Volatility minimum over a condensed halide

A condensed halide MXₘ of a metal M is in equilibrium with the halogen X₂ and with vapours MXₙ. We derive the slope and the curvature of the logarithm of the total metal pressure P against the logarithm of the halogen pressure, and we find where P is least.

1. Premises and conventions

(a) The temperature T is fixed. The condensed halide, the vapours and the halogen are in chemical equilibrium.

(b) The condensed halide, marked (c), is a pure phase of fixed composition MXₘ with m > 0. Its chemical potential is taken to be independent of pressure and equal to its standard value μ°(c), so its activity is 1.

(c) The gas is an ideal mixture. A species of partial pressure p has the chemical potential μ = μ° + RT ln(p/p°), where R is the gas constant and p° = 100 kPa is the standard pressure.

(d) The metal-bearing vapours form a finite set of molecules MXₙ, one for each value of n in the set. Each contains one metal atom and has a finite standard chemical potential μ°ₙ. The value n = 0, the free metal atom, may belong to the set. Sums over n run over this set.

(e) The halogen pressure p(X₂) is the independent variable. It measures the chemical potential of the halogen, which a reservoir imposes. The total pressure is not held fixed. This choice agrees with the phase rule: two components in two phases have two degrees of freedom, here T and p(X₂).

Write pₙ for the partial pressure of MXₙ, and define

x = ln[p(X₂)/p°],  P = Σ pₙ,  yₙ = pₙ/P.  (1)

Since each vapour molecule holds one metal atom, yₙ is the fraction of the gaseous metal that is present as MXₙ, and Σ yₙ = 1. Free halogen is not counted in P. The mean and the variance of the halogen number are

⟨n⟩ = Σ n yₙ,  var(n) = Σ (n − ⟨n⟩)² yₙ = ⟨n²⟩ − ⟨n⟩²,  (2)

where ⟨n²⟩ = Σ n² yₙ. The symbol ln P stands for ln(P/p°). A derivative with respect to ln p(X₂) is a derivative with respect to x at fixed T.

2. The partial pressure of each vapour

One formula unit of the condensed halide gives one molecule of vapour. Balancing the halogen atoms gives

MXₘ(c) + ½(n − m) X₂(g) ⇌ MXₙ(g).  (3)

For n < m the coefficient of X₂ is negative, which means that halogen is released. By premise (a) the Gibbs energy change of this reaction vanishes:

μₙ − μ(c) − ½(n − m) μ(X₂) = 0.

Insert the chemical potentials of premises (b) and (c), and collect the standard terms in

ΔG°ₙ = μ°ₙ − μ°(c) − ½(n − m) μ°(X₂).

The equilibrium condition becomes

ΔG°ₙ + RT ln(pₙ/p°) − ½(n − m) RT x = 0.

With the equilibrium constant Kₙ = exp(−ΔG°ₙ/RT), which is positive and does not depend on x, the solution is

pₙ = p° Kₙ exp[½(n − m)x].  (4)

Taking the logarithm and differentiating gives

d ln pₙ/dx = ½(n − m).  (5)

On a volatility diagram, the plot of ln pₙ against x, each vapour is therefore a straight line. The line rises if the vapour is richer in halogen than the condensed phase, falls if it is poorer, and is horizontal if n = m.

3. The slope of the total metal pressure

The sum for P is finite and can be differentiated term by term. By (5),

dP/dx = Σ pₙ (d ln pₙ/dx) = ½ Σ (n − m) pₙ.

Divide by P and use pₙ/P = yₙ:

d ln P/dx = ½ (Σ n yₙ − m Σ yₙ).

The first sum is ⟨n⟩ and the second is 1. Hence

d ln P/d ln p(X₂) = ½(⟨n⟩ − m).  (6)

The slope of the total is the mean of the slopes (5), each weighted by the share of the metal that its vapour carries. Adding halogen raises P where ⟨n⟩ > m and lowers P where ⟨n⟩ < m.

4. The curvature

In (6) the number m is constant, so the curvature comes from the change of the fractions yₙ with x. From ln yₙ = ln pₙ − ln P, together with (5) and (6),

d ln yₙ/dx = ½(n − m) − ½(⟨n⟩ − m) = ½(n − ⟨n⟩),

and so

dyₙ/dx = ½ yₙ (n − ⟨n⟩).  (7)

A vapour thus gains share with rising halogen pressure when its halogen number exceeds the current mean. Multiply (7) by n and sum:

d⟨n⟩/dx = ½ (Σ n² yₙ − ⟨n⟩ Σ n yₙ) = ½ (⟨n²⟩ − ⟨n⟩²) = ½ var(n).  (8)

Differentiating (6) and inserting (8) brings the two factors ½ together:

d² ln P/d[ln p(X₂)]² = ¼ var(n) ≥ 0.  (9)

The inequality holds because var(n), by (2), is a sum of squares with positive weights. Thus ln P is a convex function of x. In what follows, "curvature" means the second derivative (9).

To decide when the curvature can vanish, expand the square in the following double sum, in which j runs over the same set as n:

½ Σₙ Σⱼ yₙ yⱼ (n − j)² = ½ (⟨n²⟩ − 2⟨n⟩² + ⟨n²⟩) = var(n).  (10)

By (4) every yₙ is positive at finite x. If the set contains two or more vapours, the double sum contains a positive term, so var(n) > 0. Then ln P is strictly convex, and by (8) ⟨n⟩ increases strictly with x. If the set contains a single vapour, var(n) = 0 and ln P is the straight line of that vapour.

On axes of decimal logarithms both coordinates are divided by ln 10. The slope (6) is then unchanged, and the second derivative becomes ¼ (ln 10) var(n).

5. The minimum: condition, existence and uniqueness

Suppose that P has a minimum at an interior point x* of an interval on which (4) holds. The logarithm is an increasing function, so ln P has a minimum at the same point. A differentiable function has zero derivative at an interior minimum, and (6) then gives

⟨n⟩ = m at x = x*.  (11)

This is the necessary condition. To see when it can be met, treat (4) for the moment as a formula on the whole x axis. Let there be at least two vapours, and let s be the smallest and t the largest halogen number in the set. From (4),

yₙ/yₛ = (Kₙ/Kₛ) exp[½(n − s)x].

For every n > s this ratio tends to zero as x → −∞, so yₛ → 1 and ⟨n⟩ → s. In the same way yₙ/yₜ tends to zero for every n < t as x → +∞, so ⟨n⟩ → t. The mean ⟨n⟩ is continuous and strictly increasing. By the intermediate value theorem it takes each value strictly between s and t, and by strict monotonicity it takes each once. There are three cases.

(i) s < m < t. Equation (11) has one solution x*. The slope (6) is negative for x < x* and positive for x > x*. Hence x* is the unique minimum of P on the whole axis.

(ii) m ≤ s. Then ⟨n⟩ > m at every finite x. The pressure P increases throughout and has no interior minimum.

(iii) m ≥ t. Then ⟨n⟩ < m at every finite x. The pressure P decreases throughout and has no interior minimum.

For two or more vapours, therefore, a stationary point exists if and only if the set contains a vapour poorer in halogen and a vapour richer in halogen than the condensed phase. The stationary point is then a minimum, and an interior maximum cannot occur. For a single vapour with n = m, P is constant and (11) holds at every x.

6. The range in which the condensed halide is stable

Equation (4) requires MXₘ to be the condensed phase that is present. Let MXₖ be a competing condensed phase that also obeys premise (b), with k = 0 allowed for the metal. Consider the conversion

MXₘ(c) + ½(k − m) X₂(g) ⇌ MXₖ(c),

and call its standard Gibbs energy Δg°ₖ. Both condensed phases have unit activity, so its Gibbs energy change at a given x is

Δgₖ = Δg°ₖ − ½(k − m) RT x.

The phase MXₘ is stable against this conversion when Δgₖ ≥ 0. The two phases coexist at

xₖ = 2Δg°ₖ/[(k − m)RT].  (12)

For k < m, Δgₖ increases with x, and stability requires x ≥ xₖ. For k > m it decreases, and stability requires x ≤ xₖ. Let L be the largest of the lower bounds and U the smallest of the upper bounds, a missing bound being infinite. We take L < U, so that MXₘ has a stability window L ≤ x ≤ U.

In case (i) the sign of the slope now locates the least value of P within the window:

If L < x* < U, it is the interior minimum, and ⟨n⟩ = m there.

If x* < L, P rises across the whole window. The least value lies at L, where ⟨n⟩ > m.

If x* > U, P falls across the whole window. The least value lies at U, where ⟨n⟩ < m.

A least value at a phase boundary therefore need not satisfy (11).

7. Consequences of the condition ⟨n⟩ = m

Multiply (11) by P and separate the vapours on the two sides of m:

Σ (m − n) pₙ over n < m = Σ (n − m) pₙ over n > m.  (13)

By (3), the left side is proportional to the halogen released in forming the poorer vapours, and the right side, with the same factor, to the halogen consumed in forming the richer ones. At the minimum the two amounts balance, and the metal-bearing vapours together have the composition of the condensed phase. The vapour with n = m drops out of (13), so it adds to the value of P without affecting x*.

By the ideal gas law, a volume V of gas in equilibrium with the halide contains PV/RT moles of metal. When metal is removed by carrying off saturated gas, an interior minimum is thus the halogen pressure at which a given volume removes the least metal.

8. Closed form for three neighbouring vapours

Let the vapours have n = m − 1, m and m + 1. Equation (4) gives

pₘ₋₁ = p° Kₘ₋₁ exp(−x/2),  pₘ = p° Kₘ,  pₘ₊₁ = p° Kₘ₊₁ exp(x/2).

This is case (i), and (13) reduces to pₘ₋₁ = pₘ₊₁. Solving for x, and writing p* for the halogen pressure at the minimum,

x* = ln(Kₘ₋₁/Kₘ₊₁),  p* = p° Kₘ₋₁/Kₘ₊₁.  (14)

Substitution of x* shows that the common value of the two pressures is

q = p° √(Kₘ₋₁ Kₘ₊₁).  (15)

Put u = ½(x − x*) = ½ ln[p(X₂)/p*]. Then pₘ₋₁ = q exp(−u) and pₘ₊₁ = q exp(u), so

P = pₘ + 2q cosh u,  P(min) = pₘ + 2q.  (16)

The deviation n − m takes the values −1, 0 and +1. Its mean is (pₘ₊₁ − pₘ₋₁)/P and its mean square is (pₘ₊₁ + pₘ₋₁)/P. A constant shift does not change a variance, and cosh²u − sinh²u = 1. Therefore

⟨n⟩ − m = (2q sinh u)/P,  (17)

var(n) = (2q cosh u)/P − (2q sinh u)²/P² = (2q pₘ cosh u + 4q²)/P².  (18)

As a check, differentiating the logarithm of (16) directly, with du/dx = ½, gives the slope (q sinh u)/P. This is half of (17), as (6) requires. At u = 0, equation (18) gives var(n) = 2q/P(min), so the curvature at the minimum is q/[2P(min)].

9. Numerical illustration: TiCl₃ with TiCl₂, TiCl₃ and TiCl₄ vapours

Take a model system with these formulas, so that m = 3 and n = 2, 3, 4, at T = 800 K. The three standard Gibbs energies below are assumed round parameters. All the results are those of the model and are not data for the real titanium chlorides.

TiCl₃(c) ⇌ TiCl₂(g) + ½ Cl₂(g):  ΔG°₂ = 260 kJ/mol

TiCl₃(c) ⇌ TiCl₃(g):  ΔG°₃ = 60 kJ/mol

TiCl₃(c) + ½ Cl₂(g) ⇌ TiCl₄(g):  ΔG°₄ = −120 kJ/mol

With RT = 6.652 kJ/mol, the equilibrium constants are K₂ = 1.06 × 10⁻¹⁷, K₃ = 1.21 × 10⁻⁴ and K₄ = 6.84 × 10⁷.

Position of the minimum. Equation (14) gives x* = -57.13, or a chlorine pressure p* = 1.55 × 10⁻²⁰ Pa.

Value of the minimum. By (15), p₂ = p₄ = q = 2.69 Pa, while p₃ = p°K₃ = 12.1 Pa. By (16), P(min) = 17.5 Pa. The saturated gas then holds P(min)/RT = 0.00263 mol of titanium per cubic metre.

Composition at the minimum. The fractions are y₂ = y₄ = 0.154 and y₃ = 0.692. Since y₂ = y₄, the mean is ⟨n⟩ = 3, as (11) requires. The variance is 0.308 and the curvature is 0.0770.

Behaviour on either side. Equations (16) to (18), with (6) and (9), give:

p(Cl₂)/p* = 0.1:  P = 21.4 Pa, ⟨n⟩ = 2.643, slope -0.178, curvature 0.0772

p(Cl₂)/p* = 1:  P = 17.5 Pa, ⟨n⟩ = 3, slope 0, curvature 0.0770

p(Cl₂)/p* = 10:  P = 21.4 Pa, ⟨n⟩ = 3.357, slope 0.178, curvature 0.0772

p(Cl₂)/p* = 1000:  P = 97.2 Pa, ⟨n⟩ = 3.874, slope 0.437, curvature 0.0280

The slope changes sign where ⟨n⟩ passes through 3, and the curvature is positive in every line. The first and third lines have the same P because cosh u is even.

Stability of the solid. Let the model contain one competing condensed phase, formed by TiCl₃(c) ⇌ TiCl₂(c) + ½ Cl₂(g) with standard Gibbs energy Δg°₂. Equation (12) with k = 2 gives L = −2Δg°₂/RT, and U is infinite. Since x* = (ΔG°₄ − ΔG°₂)/RT, the minimum is interior, L < x*, when

Δg°₂ > ½(ΔG°₂ − ΔG°₄) = 190 kJ/mol.

For an assumed Δg°₂ = 160 kJ/mol this condition fails. The window begins at p(Cl₂)/p* = 8270, and the least metal pressure over stable TiCl₃ is the boundary value P = 257 Pa, with ⟨n⟩ = 3.953 and a positive slope of 0.476.

For an assumed Δg°₂ = 200 kJ/mol the condition holds. The window begins at p(Cl₂)/p* = 0.0494 and contains all four points listed above. The least metal pressure is then the interior minimum, P = 17.5 Pa at p(Cl₂) = 1.55 × 10⁻²⁰ Pa, where ⟨n⟩ = m = 3.

The total metal pressure P and the partial pressures p₂, p₃ and p₄ of the model are plotted against p(Cl₂)/p* at T = 800 K, on logarithmic axes. Each vapour is a straight line, and their sum is a convex curve whose minimum lies where the falling line p₂ crosses the rising line p₄. Solid TiCl₃ is stable to the right of the boundary marked L for Δg°₂ = 200 kJ/mol, so that the window contains the minimum, but only to the right of L′ for Δg°₂ = 160 kJ/mol, where P is already rising.

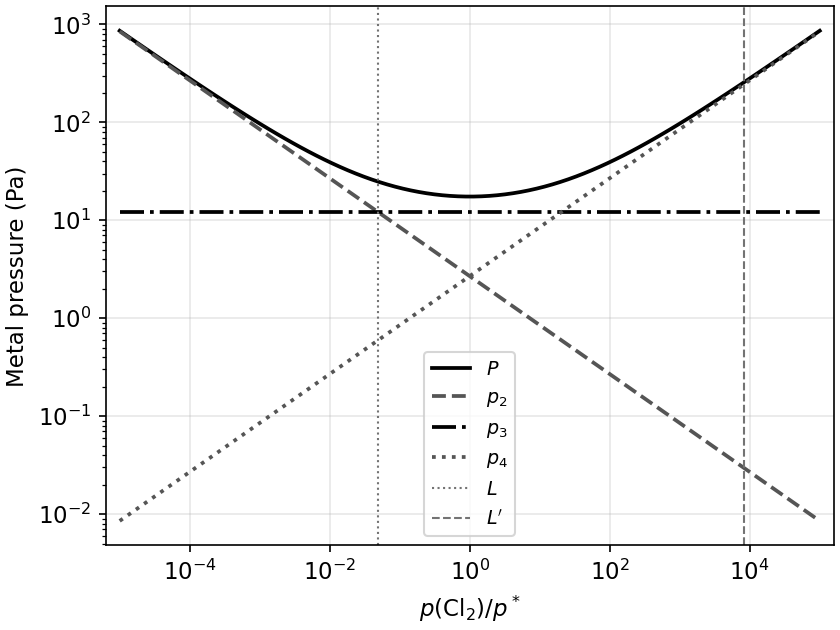

